Energy stored on a slim saturating loop: the two-state cluster

Premises and conventions. A model oxide film for an on-chip capacitor is filled with polar clusters. Each cluster has a dipole moment of fixed size p that points either along the field or against it. The two states have equal energy at zero field, the clusters do not interact, and each one feels the macroscopic field E. The film stays at temperature T, and the field changes slowly enough for equilibrium. P is the polarisation of the clusters alone; the energy of the vacuum field and of any linear background is left out. There are N clusters per volume, and k is the Boltzmann constant. Energies W are per volume.

The closed solution

With x = pE/kT the two states have probabilities q₊ = eˣ/(eˣ + e⁻ˣ) and q₋ = e⁻ˣ/(eˣ + e⁻ˣ). Hence

P = Np(q₊ − q₋) = Np tanh x.   (1)

The curve is retraced when the field is removed, so the remanent polarisation is zero and the loop has no area. The work delivered by the source up to the field E is

W = ∫ E dP = NkT ∫₀ˣ y sech²y dy = NkT w(x),
w(x) = x tanh x − ln cosh x.   (2)

The last step follows from w(0) = 0 and w′(x) = x sech²x. This derivative is positive for x > 0, so w rises steadily. For large x, tanh x tends to 1 and ln cosh x tends to x − ln 2, with x(1 − tanh x) tending to zero. Therefore

W < NkT ln 2 at every finite field, and W → NkT ln 2 at saturation.   (3)

The entropy of the clusters is S = −Nk(q₊ ln q₊ + q₋ ln q₋). Inserting the probabilities gives

W = T[S(0) − S(E)].   (4)

The two states have equal energy apart from their coupling to the field, so the source's work leaves the film as heat. On discharge the same heat flows back from the surroundings and is delivered as electrical work. The ceiling NkT ln 2 is the price of removing one binary choice per cluster.

The general statement

Let each cluster have Ω ≥ 2 states of equal zero-field energy, with moments pᵢ along the field that sum to zero. With Z = Σ exp(pᵢE/kT), the polarisation is P = NkT d(ln Z)/dE. Integration by parts gives

W = EP − NkT ln(Z/Ω).

The entropy is S = Nk ln Z − EP/T, and S(0) = Nk ln Ω. Equation (4) therefore holds again. At finite field every state has a nonzero probability, so S > 0 and

W < NkT ln Ω.   (5)

The bound is approached at large field if one state alone has the largest moment. The two-state cluster is the case Ω = 2. A cluster that can point along any of the six cube axes, with the field along one of them, has Z = 4 + 2 cosh x and the ceiling NkT ln 6.

A second bound needs no statistical model. Let the discharge branch P(E) be continuous and non-decreasing in E, running from P_max at E_max to P_r < P_max at zero field. The recovered energy is the integral of E dP between P_r and P_max, and integration by parts gives

W_rec = E_max(P_max − P_r) − ∫₀^E_max (P − P_r) dE < E_max(P_max − P_r).   (6)

Cluster size at fixed saturation polarisation

Let a cluster contain n cubic cells of edge a, and let P_s = Np be the same for every n. Since the clusters fill the film, N = 1/(na³) and p = na³P_s. The ceiling becomes kT ln 2/(na³): smaller clusters can store more, provided the field saturates them.

At a fixed field the comparison changes. Writing N = P_s/p in (2) gives

W = P_s E g(x), g(x) = tanh x − (ln cosh x)/x.   (7)

The derivative is g′ = h/x², where h(x) = x² sech²x − w(x). Further, h′ = x sech²x (1 − 2x tanh x). Because x tanh x increases with x, h first rises from zero and then falls towards −ln 2. It has one positive zero x*, where g has its maximum. Numerically x* = 1.284, and the condition h = 0 gives g(x*) = x* sech²x* = 0.3398. Shrinking the clusters thus raises the stored energy while x > x* and lowers it once x < x*.

For numbers, the model cell is given the edge of SrTiO₃, a = 3.905 Å (room temperature, compiled value listed by Yubo Zhang 2017). The saturation polarisation is assumed to be P_s = 0.3 C/m². The temperature is 300 K and the maximum field is E_max = 2 × 10⁷ V/m. For three assumed cluster sizes, equations (2) and (3) give:

n = 4: x = 0.345, W = 0.977 J/cm³, ceiling 12.1 J/cm³
n = 16: x = 1.38, W = 2.03 J/cm³, ceiling 3.01 J/cm³
n = 64: x = 5.52, W = 0.753 J/cm³, ceiling 0.753 J/cm³

The ceiling falls steadily with n, but the middle size stores the most of the three at this field. The smallest clusters are far from saturation, while the largest have reached a fraction 0.9997 of their low ceiling. Treating n as continuous, the optimum lies at n = x*kT/(P_s a³E_max) = 14.9, with W = 2.04 J/cm³. The product P_s E_max is 6.00 J/cm³.

The stored energy W peaks at an intermediate cluster size and then merges with the falling ceiling NkT ln 2. Both are plotted against n, treated as continuous, with E_max = 2 × 10⁷ V/m, P_s = 0.3 C/m², T = 300 K and a = 3.905 Å held fixed. The vertical line marks the optimum; to its left the two curves move apart, because smaller clusters raise the ceiling but are further from saturation.

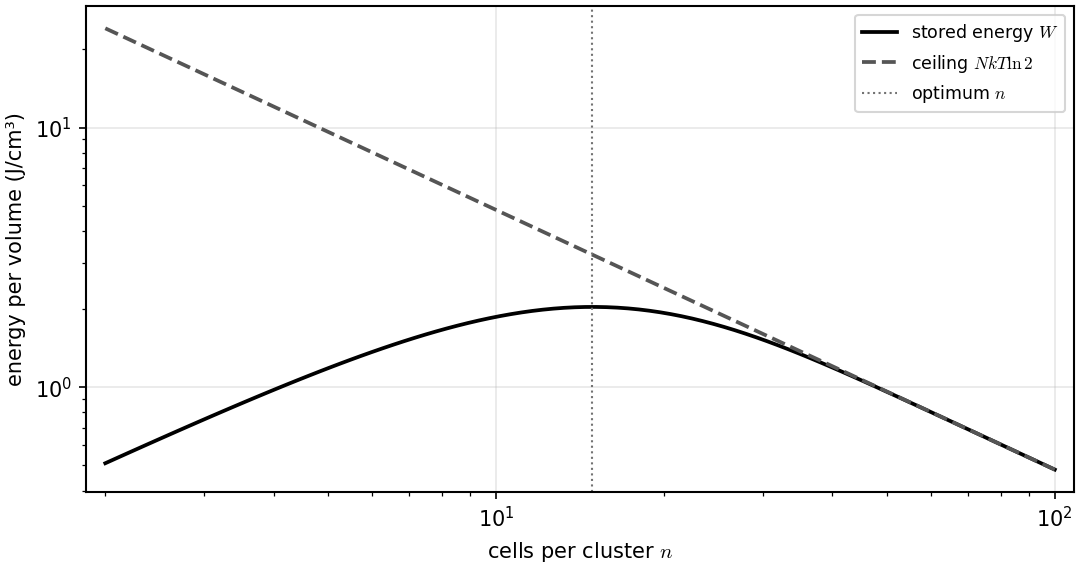

For n = 16, allowing six orientations instead of two would raise the ceiling to 7.79 J/cm³, at the same N and p.

Loss and efficiency

A small extension of the model opens the loop. Let the polarisation move only when the applied field differs from the equilibrium field (kT/p) artanh(P/P_s) by a threshold E_c. On charging the applied field exceeds the equilibrium field by E_c; on discharge it lies below it by E_c. Consider the repeated cycle between zero field and E_max, with E_max > 2E_c, and define

x_c = pE_c/kT, x_m = p(E_max − E_c)/kT.

Then P_r = P_s tanh x_c and P_max = P_s tanh x_m. After each reversal P stays constant until the field has changed by 2E_c. Integrating E dP along the discharge branch gives

W_rec = NkT[w(x_m) − w(x_c)] − E_c(P_max − P_r)
= NkT[(x_m − x_c) tanh x_m − ln(cosh x_m/cosh x_c)].   (8)

The charging work has the opposite sign before E_c. The difference of the two works is the loop area,

W_loss = 2E_c(P_max − P_r),   (9)

and the efficiency is

η = W_rec/(W_rec + W_loss).   (10)

Since w(x_m) < ln 2 and w(x_c) ≥ 0, the recovered energy still obeys W_rec < NkT ln 2. For E_c = 0, equation (8) returns to (2) and η = 1.

With n = 16 and an assumed threshold E_c = 10⁶ V/m, the model gives W_rec = 1.69 J/cm³, W_loss = 0.477 J/cm³ and η = 0.779. The two bounds on W_rec are

E_max(P_max − P_r) = 4.77 J/cm³,
NkT ln 2 = 3.01 J/cm³.

Both are satisfied. The first limits the energy through the available field and polarisation swing, the second through the entropy that the clusters can give up.